# Adduct loss of Cp₂Mg against pressure: a power law carried too far

## Model and conventions

Bis(cyclopentadienyl)magnesium, Cp₂Mg, is the magnesium source for a p-type GaN layer. It flows with ammonia and an inert carrier through a mixing zone of volume $V$ before reaching the growth surface. The conversion $X$ is the fraction of the Cp₂Mg feed that is bound as adduct in this zone. We seek $X$ and the resulting magnesium doping as functions of the total pressure $P$, under five premises.

1. The gas is ideal, with uniform temperature $T$ and pressure $P$, and it crosses the zone in steady plug flow. $R$ is the gas constant.
2. The molar feeds are fixed: $F_A$ for the alkyl Cp₂Mg, $F_N$ for ammonia and $F$ for all gases together. The inlet mole fractions are $y_A=F_A/F$ and $y_N=F_N/F$. The temperature and the volume are fixed as well.
3. A gaseous adduct forms irreversibly from one Cp₂Mg and $n-1$ ammonia molecules. The rate per unit volume is $r=k\,c_A c_N^{\,n-1}$, where $c_A$ and $c_N$ are molar concentrations, $n\ge 2$ is the overall order and $k$ is independent of pressure.
4. The alkyl is dilute, $F_A\ll F_N$, so the ammonia flow and the total flow are taken as constant along the zone.
5. The adduct supplies no magnesium to the layer. The magnesium concentration $[\mathrm{Mg}]$ in the solid is proportional to the surviving alkyl flow $F_A(1-X)$, with a factor independent of pressure.

The numerical example is the one-to-one adduct,

$$\mathrm{Cp_2Mg+NH_3\longrightarrow Cp_2Mg\cdot NH_3},\qquad n=2 .$$

The conditions are $T$ = 400 K, $V$ = 1000 cm³, $F$ = 0.02 mol/s, $F_N$ = 0.01 mol/s and $F_A$ = 10⁻⁸ mol/s. We assume a rate constant $k$ = 0.1 m³/(mol s). We also assume that these feeds give $[\mathrm{Mg}]_0$ = 3 × 10¹⁹ cm⁻³ at the reference pressure $P_0$ = 10 kPa. All numerical results below belong to this model with its two assumed parameters. The process is to be moved to $P_1$ = 65 kPa.

## The wrong attempt

**The argument of this section is wrong, and so is its answer.** Its faulty results carry the subscript w.

The volumetric flow is $FRT/P$, so the residence time is

$$\tau=\frac{PV}{FRT}. \tag{1}$$

The concentrations at the inlet are

$$c_{A0}=\frac{y_AP}{RT},\qquad c_N=\frac{y_NP}{RT}. \tag{2}$$

Multiply the reaction rate by the volume to obtain the alkyl consumed per unit time, and divide by the feed:

$$X_{\mathrm w}=\frac{V\,k\,c_{A0}\,c_N^{\,n-1}}{F_A}. \tag{W1}$$

Since $Vc_{A0}/F_A=\tau$, the right side is the Damköhler number

$$D\equiv k\,c_N^{\,n-1}\,\tau=\frac{k\,y_N^{\,n-1}V}{F}\left(\frac{P}{RT}\right)^{n}. \tag{3}$$

One factor of $P$ comes from the residence time and $n-1$ factors come from the ammonia concentration. The attempt concludes that, at any pressure,

$$X_{\mathrm w}(P)=X_{\mathrm w}(P_0)\left(\frac{P}{P_0}\right)^{n}. \tag{W2}$$

At $P_0$ the residence time is 0.150 s and the ammonia concentration is 1.50 mol/m³, which gives a loss of 2.26 %. The move to $P_1$ multiplies this by $(P_1/P_0)^2$ = 42.25.

**Wrong answer.** At $P_1$ the adduct takes 95.5 % of the Cp₂Mg, and 4.51 % survives. The magnesium concentration falls to 1.38 × 10¹⁸ cm⁻³, and the Cp₂Mg feed must be raised by a factor of 21.7 to restore it.

## The symptom

A conversion cannot exceed unity, because the zone cannot consume more alkyl than it receives. Equation (W2) has no such bound. It reaches unity at the pressure $P_*$ for which $D=1$:

$$P_*=RT\left(\frac{F}{k\,y_N^{\,n-1}V}\right)^{1/n},\qquad D=\left(\frac{P}{P_*}\right)^{n}. \tag{4}$$

In the example $P_*$ = 66.5 kPa. At $P_2$ = 100 kPa the attempt gives a conversion of 226 %. The flow of Cp₂Mg leaving the zone would then be −1.26 × 10⁻⁸ mol/s, and the layer would have a negative magnesium concentration.

The answer at $P_1$ lies below unity, but it too contradicts the rate law. Let $z$ be the fraction of the volume already traversed, $0\le z\le1$, and let $f(z)$ be the fraction of the alkyl that survives to that point. Applied to the partial volume $zV$, the attempt gives the profile $f_{\mathrm w}=1-Dz$. At the outlet it therefore leaves 4.51 % of the inlet concentration, while letting the reaction run there at the full inlet rate.

A solution must return its own conversion when its profile is put back into the rate law. For the profile of the attempt the integrated rate, divided by the feed, is

$$D\int_0^1(1-Dz)\,dz=D-\frac{D^2}{2}. \tag{5}$$

At $P_1$ this is 0.499, whereas the attempt claimed 0.955. The mismatch is a fraction $D/2$ of the claimed conversion. At $P_0$ that fraction is 1.13 %, so the same check is nearly satisfied at the reference pressure and fails at $P_1$.

## The faulty line

Equations (1) and (2) follow from the premises, and (3) is a definition. The fault enters in (W1), which uses the inlet concentration $c_{A0}$ throughout the volume. The local concentration is $c_A=c_{A0}f(z)$, so the line should read

$$X=\frac{V}{F_A}\int_0^1 k\,c_{A0}f(z)\,c_N^{\,n-1}\,dz=D\int_0^1 f(z)\,dz. \tag{6}$$

Line (W1) replaces the mean surviving fraction by one. Because $f$ decreases from $1$ to $1-X$, its mean lies between those values, and

$$D(1-X)\le X\le D. \tag{7}$$

For $X\ll1$ the two bounds close on each other and $X\simeq D\propto P^n$. This is the valid power law, and small conversion is one of its premises. The slip is to keep (W1), and with it (W2), at a pressure where the predicted conversion is near unity and that premise is lost.

## The mended derivation

Balance the alkyl over a slice of volume $V\,dz$. The flow $F_Af$ falls by the amount that reacts in the slice:

$$F_A\,df=-k\,c_{A0}f\,c_N^{\,n-1}\,V\,dz .$$

With (3) this becomes

$$\frac{df}{dz}=-Df,\qquad f(0)=1. \tag{8}$$

By premises 1 and 4, $D$ is the same in every slice. Hence $f=e^{-Dz}$, and the conversion $X=1-f(1)$ is

$$\boxed{X=1-e^{-D}=1-\exp\left[-\left(\frac{P}{P_*}\right)^{n}\right]} \tag{9}$$

This result lies between zero and one at every finite positive pressure. It also passes the check that the attempt failed, since inserting $e^{-Dz}$ into (6) returns $1-e^{-D}$. At $P_*$, where the attempt exhausts the alkyl, the conversion is $1-1/e$ = 0.632.

The counting of pressure factors in (3) stands, but the quantity that scales as $P^n$ is $D=-\ln(1-X)$. Eliminating $P_*$ between two pressures gives the replacement for (W2):

$$1-X(P)=\bigl[1-X(P_0)\bigr]^{(P/P_0)^n}. \tag{10}$$

A conversion known at one pressure thus fixes the conversion at another, given the order $n$, without separate knowledge of $k$ or $V$.

### The small-conversion limit

Expansion of (9) gives $X=D-D^2/2+\dots$, whose first term is the power law. The local slope of $\ln X$ against $\ln P$ follows from $dD/d\ln P=nD$:

$$n_{\mathrm{eff}}=\frac{d\ln X}{d\ln P}=\frac{nD}{e^{D}-1}. \tag{11}$$

It tends to $n$ as $D\to0$, lies below $n$ for $D>0$ because $e^D-1>D$, and tends to zero as $D\to\infty$. In the example it is 1.98 at $P_0$ and 1.19 at $P_1$, although the reaction is of second order at both pressures. The order is recovered from the slope of $\ln[-\ln(1-X)]$ against $\ln P$, which equals $n$ at every conversion.

### The dilution premise

The effect of premise 4 can be bounded. At local conversion $x=1-f$, the stoichiometry reduces the ammonia flow to $F_N(1-ax)$ and the total flow to $F(1-bx)$, where

$$a=\frac{(n-1)F_A}{F_N},\qquad b=\frac{(n-1)F_A}{F}.$$

The right side of (8) is then multiplied by $(1-ax)^{n-1}/(1-bx)^n$. For $a<1$ and $0\le x\le1$ this factor lies between $(1-a)^{n-1}$ and $(1-b)^{-n}$, so integration gives

$$D\,(1-a)^{n-1}\le-\ln(1-X)\le D\,(1-b)^{-n}. \tag{12}$$

For the stated feeds the relative change in the exponent of (9) is bounded by 1.0 × 10⁻⁶. The departure from the power law in this example therefore comes from depletion of the alkyl itself.

## The size of the error

The table compares the attempt with (9) for the model of Cp₂Mg and ammonia. Conversions and surviving fractions are given as fractions of the feed.

| $P$ (kPa) | $X_{\mathrm w}=D$ (wrong) | $X$ | $1-X_{\mathrm w}$ (wrong) | $1-X$ | $n_{\mathrm{eff}}$ |
|---|---|---|---|---|---|
| 10 | 0.0226 | 0.0223 | 0.9774 | 0.9777 | 1.98 |
| 20 | 0.0904 | 0.0864 | 0.9096 | 0.9136 | 1.91 |
| 40 | 0.3616 | 0.3035 | 0.6384 | 0.6965 | 1.66 |
| 65 | 0.9549 | 0.6152 | 0.0451 | 0.3848 | 1.19 |
| 100 | 2.2602 | 0.8957 | -1.2602 | 0.1043 | 0.53 |

### Error in the conversion

The relative error of the power law is

$$\varepsilon=\frac{X_{\mathrm w}}{X}-1=\frac{D}{1-e^{-D}}-1=\frac D2+\frac D2\coth\frac D2-1. \tag{13}$$

The partial-fraction expansion $u\coth u=1+\sum_{j\ge1}2u^2/(u^2+\pi^2j^2)$, together with $\sum_{j\ge1}j^{-2}=\pi^2/6$, shows that $1\le u\coth u\le1+u^2/3$. With $u=D/2$,

$$\frac D2\le\varepsilon\le\frac D2+\frac{D^2}{12}. \tag{14}$$

The power law thus overstates the loss at every positive pressure. The error is 1.13 % at $P_0$ and 55.2 % at $P_1$. It grows monotonically with $D$, because $X/D=\int_0^1e^{-Dz}dz$ decreases. A tolerance of 5 % on the conversion is therefore met up to the root of (13) at that value, $D$ = 0.0984. By (4) this corresponds to a pressure of 20.9 kPa.

### Error in the doping

By premise 5 the doping follows the surviving fraction. For $D<1$ the ratio of the mended surviving fraction to the wrong one is

$$\frac{1-X}{1-X_{\mathrm w}}=\frac{e^{-D}}{1-D}, \tag{15}$$

which diverges as $P$ approaches $P_*$. At $P_1$ the conversion is overstated by a factor of 1.55, but the surviving Cp₂Mg is understated by the larger factor 8.54: the zone passes 38.5 % of the feed, against the 4.51 % of the attempt.

Write $D_0$ and $D_1$ for the Damköhler numbers at $P_0$ and $P_1$. At unchanged feeds the mended magnesium concentration is

$$[\mathrm{Mg}]_1=[\mathrm{Mg}]_0\,e^{-(D_1-D_0)}, \tag{16}$$

or 1.18 × 10¹⁹ cm⁻³, where the attempt gave 1.38 × 10¹⁸ cm⁻³.

Equation (3) does not contain $F_A$. With $F$ and $F_N$ held fixed, the doping is therefore proportional to the Cp₂Mg feed, and the feed factor that restores it is $e^{D_1-D_0}$ = 2.54. The attempt prescribed $(1-D_0)/(1-D_1)$ = 21.7. A layer grown with that prescription would contain 2.56 × 10²⁰ cm⁻³ of magnesium, 8.54 times the intended concentration.

### Error with a spread of residence times

Replace plug flow by a distribution of residence times $t$ with the same mean $\tau$, keeping the temperature and the ammonia concentration uniform. The loss is of first order in the alkyl, so a molecule that stays for a time $t$ survives with probability $e^{-Dt/\tau}$. With angle brackets for the average over the distribution, Jensen's inequality for the convex exponential gives

$$X=1-\left\langle e^{-Dt/\tau}\right\rangle\le1-e^{-D}<D. \tag{17}$$

Among these flows, plug flow has the largest conversion and hence lies closest to the power law. For the exponential distribution $e^{-t/\tau}/\tau$ of a perfectly stirred zone, the average gives $X=D/(1+D)$. This again reduces to $D\propto P^n$ at small conversion, and it equals 0.488 at $P_1$. The attempt then understates the surviving Cp₂Mg by a factor of 11.4. The plug-flow factor of 8.54 is the least error in the surviving fraction that the slip causes at $P_1$ for any such distribution.

The power law, the plug-flow result (9) and the stirred-zone result agree at low pressure and separate as $P$ rises: the power law crosses complete conversion at $P_*$ = 66.5 kPa, while the other two bend over and stay below it, the stirred zone lowest. The figure shows the three conversions against pressure for $n=2$ and $T$ = 400 K, with the volume, the feeds and the assumed $k$ of the example held fixed. The distance of each curve below the line of complete conversion is the surviving fraction, which sets the doping and which the power law has almost exhausted at $P_1$ = 65 kPa.

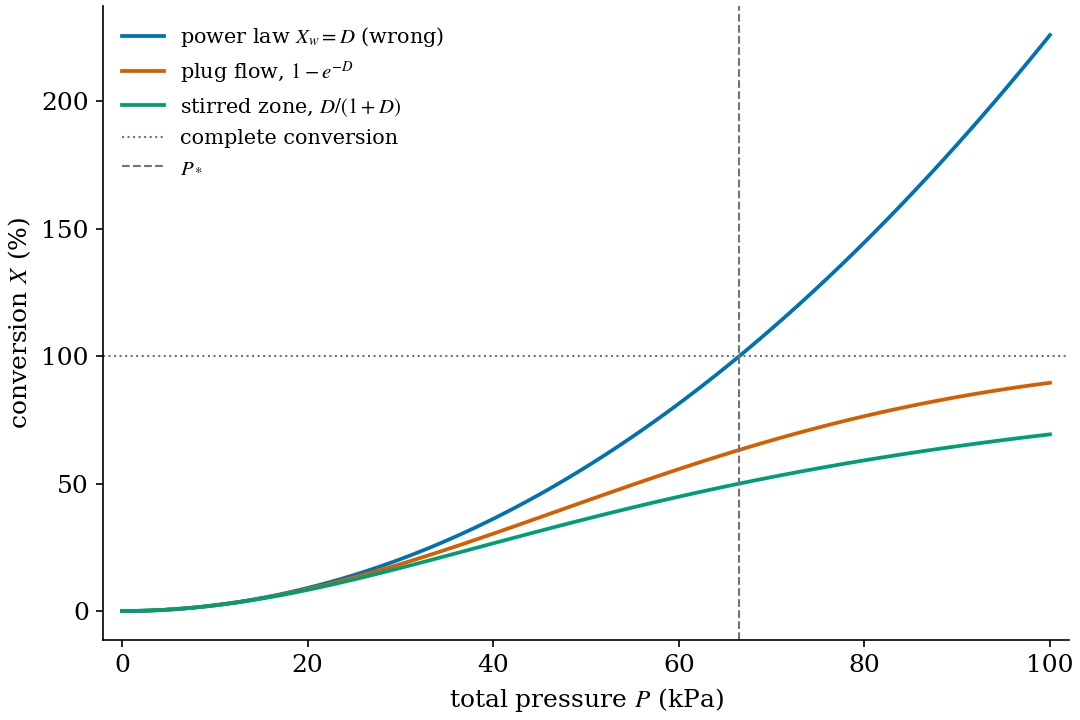

